# Charge-sharing relaxation on a buried silicon bitline

**Statement.** A storage capacitor $C_s$ under a vertical-channel transistor is connected through a constant resistance $R_{on}$ to one end of a uniform bitline with total resistance $R$ and total constant capacitance $C$ to fixed potentials. The far end is open and nothing leaks. With $a=C_s/C$ and $r=R_{on}/R$, the voltages relax as $e^{-\lambda t}$ with $\lambda=k^2/(RC)$ and

$$\tan k=-\frac{ak}{1-ark^2}.$$

For $R_{on}/R\to\infty$ at fixed $a$, the smallest nonzero rate approaches $(C_s+C)/(R_{on}C_sC)$.

**1. On the sign.** Let $x$ run from 0 at the cell to 1 at the open end, and let $I$ be the current from cell to line. Then

$$RC\,\partial_tV=\partial_x^2V,\qquad I=\frac{V_s-V(0)}{R_{on}}=-\frac{V'(0)}{R},\qquad C_s\dot V_s=-I.$$

The open end requires $V'(1)=0$, so $V=\cos k(1-x)$, which gives $RI=-k\sin k$. The cell equation becomes $ak^2V_s=RI$, hence $V_s=-\sin k/(ak)$. Inserting both into $V_s-V(0)=rRI$ yields

$$\sin k\,(1-ark^2)+ak\cos k=0.$$

Division by $\cos k$ gives the tangent form. Each mode with $k\neq0$ carries no net charge, because $C_sV_s+C\int_0^1V\,dx=0$. The root $k=0$ is the uniform final state, which holds all the conserved charge.

**2. On dividing by the cosine.** If $\cos k=0$ and $ark^2=1$ together, the undivided equation has a root at which both sides of the tangent form are undefined. Division by $\sin k$ loses no nonzero root, since $\sin k=0$ would leave $ak\cos k\neq0$:

$$\cot k=rk-\frac{1}{ak}.$$

**3. On real rates.** Multiply the cell and line equations of a mode by the complex conjugate voltages, add them, and integrate by parts:

$$\lambda\left(C_s|V_s|^2+C\int_0^1|V|^2dx\right)=\frac{|V_s-V(0)|^2}{R_{on}}+\frac1R\int_0^1|V'|^2dx.$$

So $\lambda$ is real and non-negative, and it vanishes for a uniform voltage alone. No mode oscillates.

**4. On counting roots.** Between $(n-1)\pi$ and $n\pi$ the cotangent falls from $+\infty$ to $-\infty$, while $rk-1/(ak)$ rises. Each interval, $n=1,2,\dots$, therefore holds one root $k_n$. The slowest decay belongs to $0<k_1<\pi$.

**5. A two-node model of the line.** Put $C/2$ at each end of the line and the whole $R$ between them. With $s=\lambda RC$, the three node equations are

$$asV_s=\frac{V_s-V_0}{r},\qquad \frac s2V_0=\frac{V_0-V_s}{r}+V_0-V_1,\qquad \frac s2V_1=V_1-V_0.$$

Their determinant vanishes at $s=0$ and where

$$ars^2-(4ar+2a+1)s+4(1+a)=0.$$

With $D=\sqrt{(4ar-1)^2+4a(1+a)}$, the two nonzero rates in closed form are

$$s_-=\frac{8(1+a)}{4ar+2a+1+D},\qquad s_+=\frac{4ar+2a+1+D}{2ar}.$$

The radicand is positive, so both are real.

**6. On how this model becomes the distributed line.** Use $N$ sections, each with resistance $R/N$. Interior nodes carry $C/N$, and the two end nodes carry $C/(2N)$. The trial form $V_j=\cos q(N-j)$, with $q$ possibly complex, satisfies the interior and far-end equations when $s=2N^2(1-\cos q)$. At the near end,

$$RI=N(V_0-V_1)-\frac{s}{2N}V_0=-N\sin q\,\sin Nq.$$

The cell equations $asV_s=RI$ and $V_s-V_0=rRI$ then give

$$N\sin q\,\sin Nq\,(1-ars)+as\cos Nq=0.$$

For $N=1$ this is $s/4$ times the quadratic of comment 5. For $N\to\infty$ at fixed $k=Nq$, $s\to k^2$ and $N\sin q\to k$, and the condition becomes $k$ times the one in comment 1. The two-node line and the distributed line are the two ends of one family.

**7. On the limit of small line resistance.** At any fixed $k$ in $(0,\pi)$, $rk-1/(ak)$ exceeds $\cot k$ once $r$ is large enough. The crossing then lies to the left of that $k$, so $k_1\to0$. Write the root condition as

$$ark_1^2=1+ak_1\cot k_1.$$

Since $k\cot k\to1$, it follows that $ark_1^2\to1+a$, which is the stated rate.

The next term follows from

$$k\cot k=1-2\sum_{n\ge1}\frac{k^2}{n^2\pi^2-k^2}<1-\frac{k^2}{3}\qquad(0<k<\pi),$$

where $\sum 1/n^2=\pi^2/6$ was used. Therefore

$$\lambda_1<\frac{C_s+C}{C_sC\,(R_{on}+R/3)}.$$

The right side is also the expansion of $\lambda_1$ through first order in $R/R_{on}$, because $k\cot k=1-k^2/3+O(k^4)$. In the two-node model, $D=4ar-1+O(1/r)$ gives the same expression with $R/4$ in place of $R/3$.

The fractions have a direct meaning. When the line charges uniformly, the current at $x$ is $(1-x)I$ and the line dissipates $I^2R\int_0^1(1-x)^2dx=I^2R/3$. In the two-node model half the current crosses $R$, which dissipates $I^2R/4$.

**8. Numbers for a model bitline.** Take a doped-silicon line of length 20 µm, width 40 nm and height 100 nm, with an assumed electron density of 10²⁰ cm⁻³ and an assumed mobility of 80 cm²/(V s). Then $R=L/(en\mu wh)=$ 39.0 kΩ, where $L$, $w$, $h$ are the length, width and height, $n$ the density, $\mu$ the mobility and $e$ the elementary charge. The assumed capacitances are $C=$ 20 fF and $C_s=$ 10 fF, so $a=$ 0.500. Three assumed values of $R_{on}$ give these slowest nonzero rates, in ns⁻¹:

| $R_{on}$ (kΩ) | $\dfrac{C_s+C}{R_{on}C_sC}$ | same, with $R_{on}+R/3$ | two-node, $s_-/(RC)$ | distributed, $k_1^2/(RC)$ |
|---|---|---|---|---|
| 20 | 7.500 | 4.545 | 3.233 | 4.058 |
| 200 | 0.7500 | 0.7042 | 0.7098 | 0.7026 |
| 2000 | 0.07500 | 0.07452 | 0.07463 | 0.07451 |

In the first row the two-node rate lies below the distributed one. In the other two rows it lies above, in the order set by $R/4<R/3$. In every row the distributed rate stays below the corrected expression, as the bound in comment 7 requires.

The limit of small line resistance in comment 7 is illustrated by plotting the slowest nonzero rates, each divided by $(C_s+C)/(R_{on}C_sC)$, against $R_{on}$, with $R=$ 39.0 kΩ, $C=$ 20 fF and $C_s=$ 10 fF held fixed. All three curves approach 1 at large $R_{on}$ and fall well below it when $R_{on}$ is small compared with $R$. The two-node curve crosses the distributed one from below as $R_{on}$ grows, while the corrected expression stays above the distributed curve and merges with it.

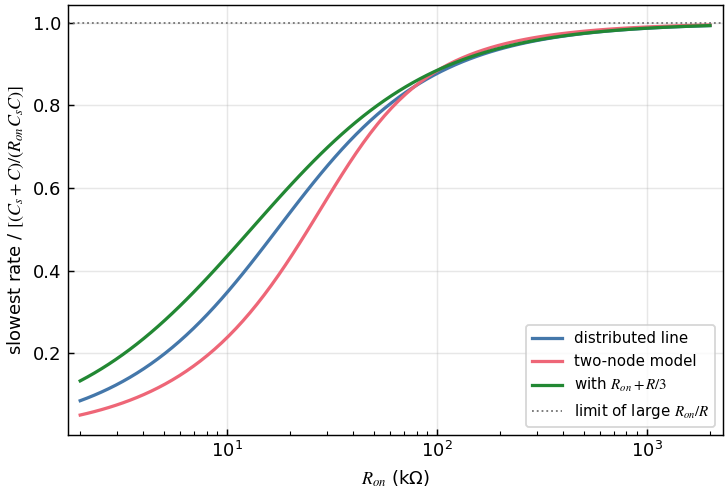

The first row also shows what two nodes leave out. Their second and last nonzero rate is 11.9 ns⁻¹, whereas the distributed line has its second rate at 18.1 ns⁻¹ and one further rate for each later interval of comment 4.